# Pulsed two-tap ranging: variance with a separate ambient sample

**Conventions**

- The emitter and the silicon pixel sit at the same place. The light path has refractive index 1. A target at distance $d$ returns the pulse after the delay $t_d = 2d/c$.
- The laser pulse is rectangular, with length $T$, and starts at $t=0$. Tap A collects during $0<t<T$, tap B during $T<t<2T$. Switching between taps is instantaneous and complete.
- One exposure accumulates a fixed number of pulses. $N$ is the mean number of signal electrons per exposure, summed over both taps.
- $b$ is the mean number of background electrons per tap and exposure, from ambient light and dark current. Its rate is constant in time.
- A third sample C is taken with the laser off and has the same total open time as one tap. Its mean is $b$.
- $A$, $B$, $C$ denote the electron counts. They are independent Poisson variables. Read noise is zero unless a problem adds it.
- $r = t_d/T$ is the scaled delay, with $0\le r\le 1$. Estimates carry a hat and are not clipped to this interval.

## Problem 1. Mean counts in the taps

Find the mean counts in A and B, and the distance that belongs to $r$.

**Solution.** The echo arrives between $t_d$ and $t_d+T$. Its electrons, summed over the pulses of an exposure, arrive at the constant rate $N/T$ in this interval.

Tap A sees the echo from $t_d$ to $T$:

$$\int_{rT}^{T}\frac{N}{T}\,dt=(1-r)N .$$

Tap B sees it from $T$ to $T+t_d$:

$$\int_{T}^{T+rT}\frac{N}{T}\,dt=rN .$$

The two parts add up to $N$, since $r\le1$ places the whole echo inside the two windows. With the background,

$$\mu_A=(1-r)N+b,\qquad \mu_B=rN+b,\qquad \mu_C=b .$$

From $t_d=2d/c=rT$ follows

$$d=\frac{cT}{2}\,r .$$

The full scale is $L=cT/2$, reached at $r=1$. Near targets put their signal into A, far targets into B.

## Problem 2. The estimator and the job of the third sample

(a) Build an estimator of $r$ that returns the true value when the counts equal their means.
(b) Find the error at the mean counts if the background is not subtracted.

**Solution.** (a) Subtracting C removes $b$ from each tap:

$$\mu_B-\mu_C=rN,\qquad \mu_A+\mu_B-2\mu_C=N .$$

The quotient is $r$, so the estimator is

$$\hat r=\frac{B-C}{A+B-2C},\qquad \hat d=\frac{cT}{2}\,\hat r .$$

The signal strength $N$ cancels. Target reflectance therefore drops out of the value of $\hat r$ at the means.

(b) Without subtraction the quotient is $B/(A+B)$. At the mean counts its error is

$$\frac{rN+b}{N+2b}-r=\frac{b\,(1-2r)}{N+2b}.$$

It is positive for $r<1/2$ and negative for $r>1/2$. Background pulls the reading towards the middle of the range. The third sample removes this shift, and the next problems find its price in noise.

## Problem 3. Sensitivity to each count

Find the change of $\hat r$ for a small change of each of the three counts about its mean.

**Solution.** Write $\hat r=P/Q$ with $P=B-C$ and $Q=A+B-2C$. To first order

$$\delta\hat r=\frac{\delta P}{Q}-\frac{P\,\delta Q}{Q^2}=\frac{\delta P-r\,\delta Q}{N},$$

since $Q=N$ and $P/Q=r$ at the means. Insert $\delta P=\delta B-\delta C$ and $\delta Q=\delta A+\delta B-2\,\delta C$:

$$\delta\hat r=\frac{-r\,\delta A+(1-r)\,\delta B-(1-2r)\,\delta C}{N}.$$

Two checks:

- Equal changes of all three counts give $-r+(1-r)-(1-2r)=0$. A common shift of the background has no effect.
- At $r=1/2$ the coefficient of $\delta C$ vanishes. An error in C then lowers the numerator by $\delta C$ and the denominator by $2\,\delta C$, which leaves the ratio $1/2$ unchanged.

## Problem 4. The range variance

(a) Find the variance of $\hat d$ to leading order.
(b) Add read noise of zero mean and variance $v$ (in electrons squared), independent for each of the three samples.

**Solution.** (a) Leading order has this meaning: let $N$ and $b$ grow by a common factor $\lambda$. Count fluctuations grow as $\sqrt\lambda$, the coefficients in $\delta\hat r$ fall as $1/\lambda$, so the variance of the linear part falls as $1/\lambda$. This linear part defines $\sigma_r^2$ and $\sigma_d^2$ below. It requires that the spread of the denominator be small against its mean:

$$\frac{\sqrt{\operatorname{Var}(A+B-2C)}}{N}=\frac{\sqrt{N+6b}}{N}\ll1 .$$

Here $A+B$ contributes $N+2b$ and $2C$ contributes $4b$.

The counts are independent, and each Poisson variance equals its mean. Hence

$$N^2\sigma_r^2=r^2\big[(1-r)N+b\big]+(1-r)^2\big[rN+b\big]+(1-2r)^2\,b .$$

Signal terms:

$$r^2(1-r)N+(1-r)^2rN=r(1-r)N\,[r+(1-r)]=r(1-r)N .$$

Background terms:

$$r^2+(1-r)^2+(1-2r)^2=2-6r+6r^2=2(1-3r+3r^2).$$

Multiplication by $(cT/2)^2$ gives the result:

$$\boxed{\;\sigma_d^2=\left(\frac{cT}{2}\right)^2\frac{r(1-r)N+2b\,(1-3r+3r^2)}{N^2}\;}$$

(b) Each sample now has the extra variance $v$. It enters with the same three squared coefficients as $b$. The means do not change. Therefore $b$ is replaced by $b+v$ in the variance:

$$N^2\sigma_r^2=r(1-r)N+2(b+v)(1-3r+3r^2).$$

## Problem 5. The same variance from the subtracted signals

A processor stores the differences $S_A=A-C$ and $S_B=B-C$ and discards the three raw counts.
(a) Derive the variance from these two numbers.
(b) Find the error made by treating them as independent.

**Solution.** (a) Both differences contain the same C. Their variances and covariance are

$$\operatorname{Var}S_A=(1-r)N+2b,\quad \operatorname{Var}S_B=rN+2b,\quad \operatorname{Cov}(S_A,S_B)=b .$$

The estimator is $\hat r=S_B/(S_A+S_B)$, with

$$\delta\hat r=\frac{(1-r)\,\delta S_B-r\,\delta S_A}{N}.$$

So

$$N^2\sigma_r^2=(1-r)^2(rN+2b)+r^2\big[(1-r)N+2b\big]-2r(1-r)\,b .$$

The signal part is $r(1-r)N$ as before. The background part is

$$2b\big[(1-r)^2+r^2-r(1-r)\big]=2b\,(1-3r+3r^2),$$

which agrees with Problem 4.

(b) Dropping the covariance leaves out $-2r(1-r)b$. The variance $N^2\sigma_r^2$ then comes out too large by $2r(1-r)b$. This excess is greatest at $r=1/2$, where it is $b/2$. The true background part there is also $b/2$, so independence would double it.

## Problem 6. A test of the leading order without background

Set $b=0$ and discard exposures with no electron. Find the variance of $\hat r=B/(A+B)$ without linearising, and compare it with $r(1-r)/N$.

**Solution.** Let $n=A+B$, a Poisson variable with mean $N$. For independent Poisson counts, $B$ at fixed $n$ is binomial with probability $\mu_B/(\mu_A+\mu_B)=r$. Thus, at fixed $n\ge1$, $\hat r$ has mean $r$ and variance $r(1-r)/n$. The mean does not depend on $n$, so the total variance is the average of the conditional one:

$$\operatorname{Var}\hat r=r(1-r)\,\Big\langle\frac1n\Big\rangle_{n\ge1},\qquad
\Big\langle\frac1n\Big\rangle_{n\ge1}=\frac{1}{e^{N}-1}\sum_{n=1}^{\infty}\frac{N^n}{n\,n!}.$$

The derivative of the sum with respect to $N$ is $(e^N-1)/N$, and the sum vanishes at $N=0$. With the exponential integral $\mathrm{Ei}$ and Euler's constant $\gamma$ it equals

$$\sum_{n=1}^{\infty}\frac{N^n}{n\,n!}=\mathrm{Ei}(N)-\gamma-\ln N .$$

For large $N$, repeated integration by parts gives $\mathrm{Ei}(N)\simeq (e^N/N)(1+1/N+2/N^2+\dots)$. Hence

$$\operatorname{Var}\hat r\simeq\frac{r(1-r)}{N}\left(1+\frac1N+\frac{2}{N^2}+\dots\right).$$

The first term is the result of Problem 4 at $b=0$. For a mean of 50 electrons the full variance is 1.021 times the leading one, at every $r$ between 0 and 1.

## Problem 7. Where in the range is the noise largest?

Hold $N$ and $b$ fixed and vary $r$. Find the positions of largest and smallest $\sigma_d$.

**Solution.** Put $q=r(1-r)$, which runs from 0 at both ends to $1/4$ at the middle. Since $1-3r+3r^2=1-3q$,

$$N^2\sigma_r^2=qN+2b(1-3q)=2b+(N-6b)\,q .$$

The variance is linear in $q$, and the sign of $N-6b$ decides:

| Case | Largest $\sigma_d$ | Smallest $\sigma_d$ |
|---|---|---|
| $N>6b$ | middle, $r=1/2$ | ends, $r=0$ and $r=1$ |
| $N=6b$ | same at all $r$ | same at all $r$ |
| $N<6b$ | ends, $r=0$ and $r=1$ | middle, $r=1/2$ |

The values are

$$N^2\sigma_r^2=2b\ \text{ (ends)},\qquad N^2\sigma_r^2=\frac N4+\frac b2\ \text{ (middle)}.$$

The background part is four times larger at the ends than in the middle. Signal shot noise vanishes at the ends, because the whole echo then falls into one tap and the ratio does not depend on its size.

In the balanced case $N=6b$,

$$\sigma_d=\frac{cT}{2}\,\frac{\sqrt{2b}}{N}=\frac{cT}{2}\,\frac{1}{\sqrt{3N}} .$$

## Problem 8. Does a longer ambient sample pay?

Average the ambient sample over $k$ laser-off exposures, $k=1,2,3,\dots$, for each laser-on exposure. Every exposure takes the same time, and each laser-off exposure yields one ambient sample.
(a) Find the variance for one such cycle.
(b) Find the best $k$ for a fixed total number of exposures.

**Solution.** (a) The average of $k$ independent samples has mean $b$ and variance $b/k$. The other terms stay. With

$$a=r(1-r)N+b\,[r^2+(1-r)^2],\qquad e=b\,(1-2r)^2,$$

the variance is

$$N^2\sigma_r^2=a+\frac ek .$$

For $k=1$ this is the result of Problem 4. For $k\to\infty$ the term $e/k$ vanishes, which is the case of a known background. At the ends of the range the variance then falls from $2b$ to $b$. In the middle $e=0$, and averaging gains nothing.

(b) Let the cycle be repeated $M$ times and the counts summed. All means and variances grow by $M$, so $\sigma_r^2$ falls as $1/M$. The number of exposures is $S=M(1+k)$. At fixed $S$ the variance is proportional to

$$W(k)=(1+k)\left(a+\frac ek\right).$$

Compare with $k=1$:

$$W(k)-W(1)=(k-1)\left(a-\frac ek\right).$$

Next,

$$a-e=r(1-r)N+2r(1-r)\,b\ \ge 0 ,$$

so $a-e/k\ge0$ for $k\ge1$, and $W(k)\ge W(1)$. Under this time budget one ambient exposure per laser-on exposure is the best choice at every distance in the range.

## Problem 9. A 30 ns pulse for an indoor range of 4.5 m

A model pixel uses $T=$ 30 ns for a nominal range of 4.5 m. Assumed parameters of the model:

- signal $N_1=$ 20000 electrons per exposure from a target at $d_1=$ 1 m;
- signal at other distances following the inverse-square law $N=N_1(d_1/d)^2$;
- background $b=$ 500 electrons per sample, the same at every distance;
- no read noise, and $k=1$.

(a) Find the full scale.
(b) Find $\sigma_d$ from 1 m to full scale.
(c) Find where background noise overtakes signal shot noise.
(d) Find the number of cycles that brings $\sigma_d$ at full scale to at most 20 mm.

**Solution.** (a) The full scale is $L=cT/2=$ 4.497 m. The nominal range exceeds it by 3.1 mm. A pulse that reaches the nominal value has length 30.02 ns. The calculation below keeps the 30 ns pulse and ends at $L$.

(b) Take $r=d/L$ and split the boxed result into its two parts:

$$\sigma_{\rm sig}=L\sqrt{\frac{r(1-r)}{N}},\qquad
\sigma_{\rm bg}=\frac{L}{N}\sqrt{2b(1-3r+3r^2)},\qquad
\sigma_d^2=\sigma_{\rm sig}^2+\sigma_{\rm bg}^2 .$$

| $d$ (m) | $r$ | $N$ | $\sigma_{\rm sig}$ (mm) | $\sigma_{\rm bg}$ (mm) | $\sigma_d$ (mm) |
|---|---|---|---|---|---|
| 1 | 0.222 | 20000 | 13.2 | 4.93 | 14.1 |
| 2 | 0.445 | 5000 | 31.6 | 14.5 | 34.8 |
| 4 | 0.890 | 1250 | 39.9 | 95.5 | 104 |
| 4.497 | 1 | 989 | 0 | 144 | 144 |

At full scale the denominator of the estimator has the relative spread $\sqrt{N+6b}/N=$ 0.064, which is below one tenth.

The ambient sample earns its place here. By Problem 2(b), the unsubtracted ratio at the mean counts would place a target at $L$ too near by 1.13 m.

(c) Let $N_L=N_1(d_1/L)^2$ be the signal at full scale, so that $N=N_L/r^2$. The ratio of the two variances is

$$\frac{\sigma_{\rm bg}^2}{\sigma_{\rm sig}^2}=\frac{2b\,r\,(1-3r+3r^2)}{N_L\,(1-r)} .$$

The derivative of $r(1-3r+3r^2)$ is $(1-3r)^2\ge0$, and $1-r$ falls with $r$. The ratio therefore rises from 0 at $r=0$ without bound as $r\to1$, and it passes 1 once. The crossing lies at $r=$ 0.717, or $d=$ 3.22 m. Nearer targets are limited by signal shot noise, farther ones by background.

The comparison in (c) is drawn here as $\sigma_{\rm sig}$, $\sigma_{\rm bg}$ and their combination $\sigma_d$ against distance, with $T=$ 30 ns, $N_1=$ 20000 electrons at 1 m and $b=$ 500 electrons held fixed. The two parts cross at 3.22 m. Towards full scale the signal part falls to zero, while the background part keeps rising and carries $\sigma_d$ with it.

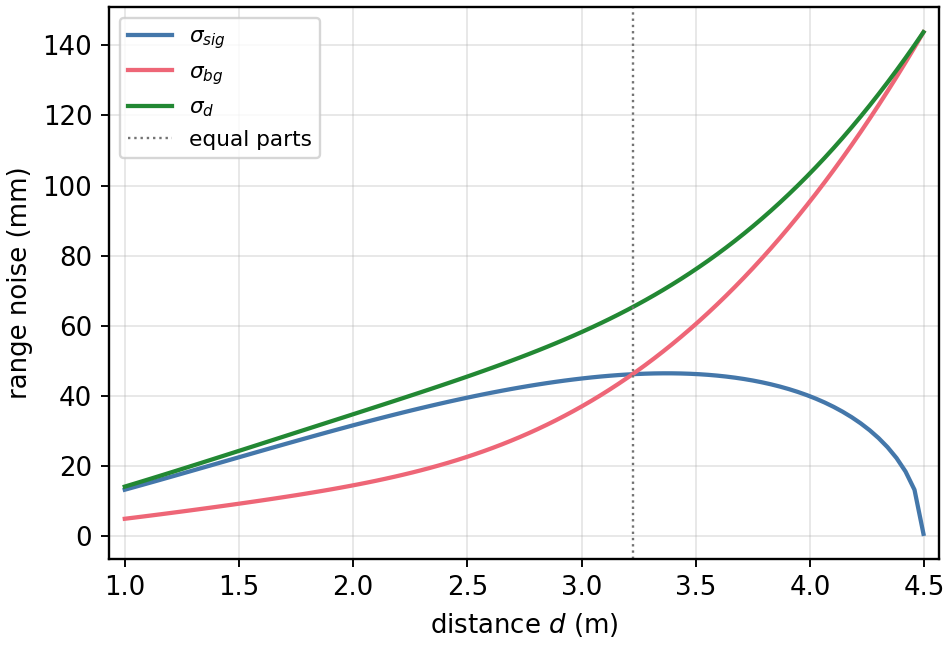

(d) Summing $M$ cycles divides $\sigma_d^2$ by $M$. At $r=1$ the condition reads

$$M\ \ge\ \left(\frac{L\sqrt{2b}}{N_L\,\sigma_{\rm target}}\right)^2 .$$

The smallest whole number is $M=$ 52, which gives $\sigma_d=$ 19.9 mm. With one laser-on and one laser-off exposure per cycle this takes 104 exposures.

For comparison, four laser-off exposures per cycle change $2b$ to $5b/4$ at $r=1$. Then $M=$ 33 cycles suffice, but they take 165 exposures. The larger total agrees with Problem 8.